Critical temperature and condensate fraction of the uniform Bose gas: margin comments

1. At "an ideal Bose gas in a box"

Take identical, non-interacting, non-relativistic bosons of mass m in a cube of side L and volume V = L³, with periodic boundary conditions and no external potential. Each particle has g internal states of equal energy. The allowed momenta are (h/L)ℓ, where ℓ is a vector of three integers and h = 2πħ, so the one-particle energies are ε = h²ℓ²/(2mL²). The ground level, ℓ = 0, contains g states and fixes the zero of energy.

The dynamics conserves particle number, and we describe equilibrium at temperature T > 0 by the grand canonical ensemble with chemical potential μ. All particle numbers below are ensemble means. The thermodynamic limit means L → ∞ at fixed T and fixed density n = N/V. With k the Boltzmann constant, define the thermal wavelength λ. Then

λ = h/√(2πmkT),   ε/kT = πλ²ℓ²/L².   (1)

2. At "the chemical potential is negative"

Write z = exp(μ/kT). Without interactions the grand partition function is a product of one factor per one-particle state. A state may hold ν = 0, 1, 2, … bosons, so its factor is the geometric series Σ x^ν = 1/(1 − x), with x = z exp(−ε/kT). Convergence for the ground level requires z < 1, that is, μ < 0. The mean occupation of a state is

x (d/dx) ln[1/(1 − x)] = x/(1 − x) = 1/[exp(ε/kT)/z − 1].   (2)

Split N into the population N₀ of the ground level and the population Nₑ of all excited levels:

N = N₀ + Nₑ,   N₀ = gz/(1 − z).   (3)

In a finite box N rises continuously and strictly from 0 to ∞ as z goes from 0 to 1. Every density therefore determines one value of z below 1. The task is to follow this value as the box grows.

3. At "replace the sum by an integral"

This step needs an error bound that holds however close z comes to 1. Expand each occupation as x/(1 − x) = Σ x^j, with j = 1, 2, … here and below. All terms are positive, so the sums over j and ℓ may be interchanged. By (1) the sum over ℓ factorises into three equal one-dimensional sums, and removing ℓ = 0 subtracts 1:

Nₑ = g Σ z^j [Θ(jλ²/L²)³ − 1].   (4)

Here Θ(s) is the sum of exp(−πsi²) over all integers i. Replacing that sum by an integral over i gives s^(−1/2). Define the error made in the bracket of (4) by

D(s) = Θ(s)³ − 1 − s^(−3/2).

First take s ≥ 1. The product s^(3/2)[Θ(s)³ − 1] is a sum of positive terms s^(3/2) exp(−πsℓ²) with ℓ² ≥ 1. Each term decreases with s, because its logarithmic derivative 3/(2s) − πℓ² is negative. The product is thus at most its value at s = 1, which is 0.282 and lies below 1. Hence −s^(−3/2) < D(s) < 0 for s ≥ 1.

For s ≤ 1 use the Poisson summation formula, which for a Gaussian reads Θ(1/s) = s^(1/2) Θ(s). Substitution gives D(s) = s^(−3/2) D(1/s), and the bound just found, applied at 1/s, becomes −1 < D(s) < 0.

In both ranges, then, −D is positive and smaller than B(s) = min(1, s^(−3/2)). The function B does not increase, and its integral from 0 to ∞ is 1 + 2 = 3. Its sum over the points s = jλ²/L², spaced by λ²/L², is at most this integral divided by the spacing, or 3L²/λ². Insert Θ³ − 1 = s^(−3/2) + D into (4), use z^j < 1 and divide by V:

Nₑ/V = (g/λ³) G(z) − r,   0 < r < 3g/(λ²L),   (5)

where G(z) = Σ z^j/j^(3/2) is the polylogarithm of order 3/2. The bound on the remainder r is independent of z and vanishes as L → ∞.

4. At "the density of states"

The leading term of (5) is the continuum integral. Counting g states per phase-space volume h³ gives g(4π/3)(2mε)^(3/2)/h³ states per unit volume below the energy ε. The derivative is

ρ(ε) = 2πg (2m)^(3/2) √ε/h³.

Expand (2) in powers of z again and integrate from 0 to ∞, using ∫ √ε exp(−jε/kT) dε = (√π/2)(kT/j)^(3/2). The prefactors combine to g(2πmkT)^(3/2)/h³ = g/λ³, so

∫ ρ(ε) dε/[exp(ε/kT)/z − 1] = (g/λ³) G(z).

By (5), this integral accounts for the excited levels. The ground level must be added to it, and the equation that fixes z is

n = N₀/V + (g/λ³) G(z) − r.   (6)

5. At "the excited states saturate"

For 0 ≤ z ≤ 1 each term of G is at most j^(−3/2), and these bounds have a finite sum. By the Weierstrass test G is continuous on the closed interval. It increases strictly from G(0) = 0 to

G(1) = ζ(3/2) = 2.612,

with ζ the Riemann zeta function. By (5), the density in the excited levels stays below

nₛ(T) = g ζ(3/2)/λ³   (7)

for every permitted μ, and it approaches nₛ when z → 1 and L → ∞. The ceiling arises because μ cannot rise past the ground level.

6. At "the critical temperature"

Since λ is proportional to T^(−1/2), the ceiling nₛ is proportional to T^(3/2) and equals n at one temperature. Call it Tc. The condition is nλ³ = g ζ(3/2), or 1/λ² = [n/(g ζ(3/2))]^(2/3). Equation (1) gives kT = 2πħ²/(mλ²), and therefore

kTc = (2πħ²/m) [n/(g ζ(3/2))]^(2/3).   (8)

At any temperature it follows that

nₛ(T)/n = nₛ(T)/nₛ(Tc) = (T/Tc)^(3/2).   (9)

So far Tc is a definition. The next two comments show that it separates two different limits of N₀/N.

7. At "there is no condensate above Tc"

For T > Tc we have nλ³/g < ζ(3/2), so the equation G(z*) = nλ³/g has one root z* < 1. Because N₀ is positive, (6) and the bound on r imply G(z) < G(z*) + 3λ/L. In all sufficiently large boxes z therefore stays below a fixed number smaller than 1. By (3), N₀ remains bounded and N₀/N → 0. Equation (6) then shows that z → z*.

At T = Tc, suppose that N₀/N stayed above some positive constant along a sequence of growing boxes. Then N₀ would diverge, and (3) would force z → 1. The middle term of (6) would tend to nₛ = n, leaving N₀/V → 0, which contradicts the supposition. So N₀/N → 0 at Tc as well.

8. At "set μ = 0 below Tc"

Putting z = 1 into (3) would make N₀ infinite, so the statement has to be read as a limit. For T < Tc define f = 1 − (T/Tc)^(3/2), which is positive. Divide (6) by n and use (7) and (9):

N₀/N − f = [g/(nλ³)] [ζ(3/2) − G(z)] + r/n.   (10)

Both terms on the right are positive, so N₀ > fN. Write a = −μ/kT and solve (3) for z, which gives z = N₀/(N₀ + g). Then

a = ln(1 + g/N₀) < g/N₀ < g/(fN).

Thus μ is negative in every finite box and tends to zero at least as fast as 1/V.

It remains to bound ζ(3/2) − G(z) = Σ [1 − exp(−aj)]/j^(3/2). As a function of a continuous j, the summand is the product of the positive decreasing functions [1 − exp(−aj)]/j and j^(−1/2). The sum is therefore smaller than the integral from 0 to ∞. One integration by parts turns that integral into 2a ∫ j^(−1/2) exp(−aj) dj = 2√(πa). Putting this and the bounds on a and r into (10) yields

0 < N₀/N − f < [g/(nλ³)] [2√(πg/(fN)) + 3λ/L].   (11)

The right side vanishes in the thermodynamic limit. Together with comment 7 this proves, under the premises of comment 1,

N₀/N = 1 − (T/Tc)^(3/2) for T < Tc,
N₀/N = 0 for T ≥ Tc.   (12)

The condensate fraction is continuous at Tc, where its slope with respect to T jumps from −3/(2Tc) to zero.

The temperature, in units of Tc, is varied at fixed density in the figure, which shows the limit (12) for N₀/N together with its complement Nₑ/N; on this scale the curves are the same for every m, g and n. Above Tc the excited levels hold the whole density. Below Tc they are saturated and hold only the share (T/Tc)^(3/2), so the share of the ground level rises from a kink at Tc and tends to 1 as T → 0.

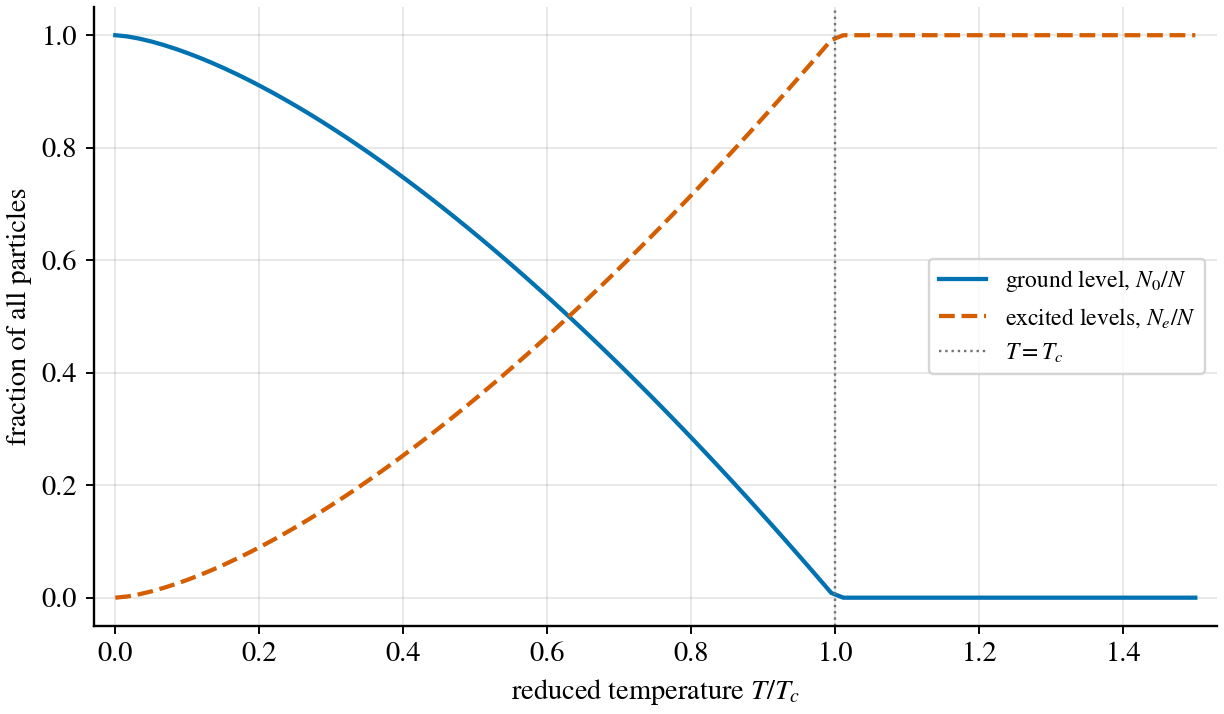

9. At "the ground level alone is split off"

The gap to the first excited level, ε₁ = h²/(2mL²), closes as the box grows, so we check that no excited state holds a finite share of the particles. From (2), z < 1 and exp(y) − 1 > y for y > 0, the occupation of any excited state is less than

kT/ε₁ = L²/(πλ²).   (13)

This bound grows as L², while N grows as L³. The share of each excited state therefore tends to zero, whereas below Tc the share of the ground level tends to f. By (2), each of the g ground states has the mean population N₀/g.

10. A numerical illustration

Model the paraexcitons of Cu₂O as free, non-interacting bosons in equilibrium at fixed density, with an assumed mass m = 2.6 mₑ, where mₑ is the electron mass, and an assumed degeneracy g = 1. The results are those of this model. At n = 10¹⁷ cm⁻³, equation (8) gives

kTc = 0.209 meV,   Tc = 2.43 K.

The thermal wavelength at Tc is 29.7 nm, larger than the mean spacing n^(−1/3) = 21.5 nm.

Cool the gas at the same density to T = 1.5 K. The wavelength grows to 37.7 nm, and by (7) the excited levels hold nₛ = 4.86 × 10¹⁶ cm⁻³ in the thermodynamic limit. The remaining 5.14 × 10¹⁶ cm⁻³ occupy the ground level, so that

N₀/N = 0.514.

In a periodic cube of side 10000 nm, which contains N = 1.00 × 10⁸ particles, the fraction exceeds this limiting value by less than the right side of (11), which is 0.0022. The bound (13) on the population of any one excited state is 2.23 × 10⁴, while the ground level holds at least fN, which is 5.14 × 10⁷ particles.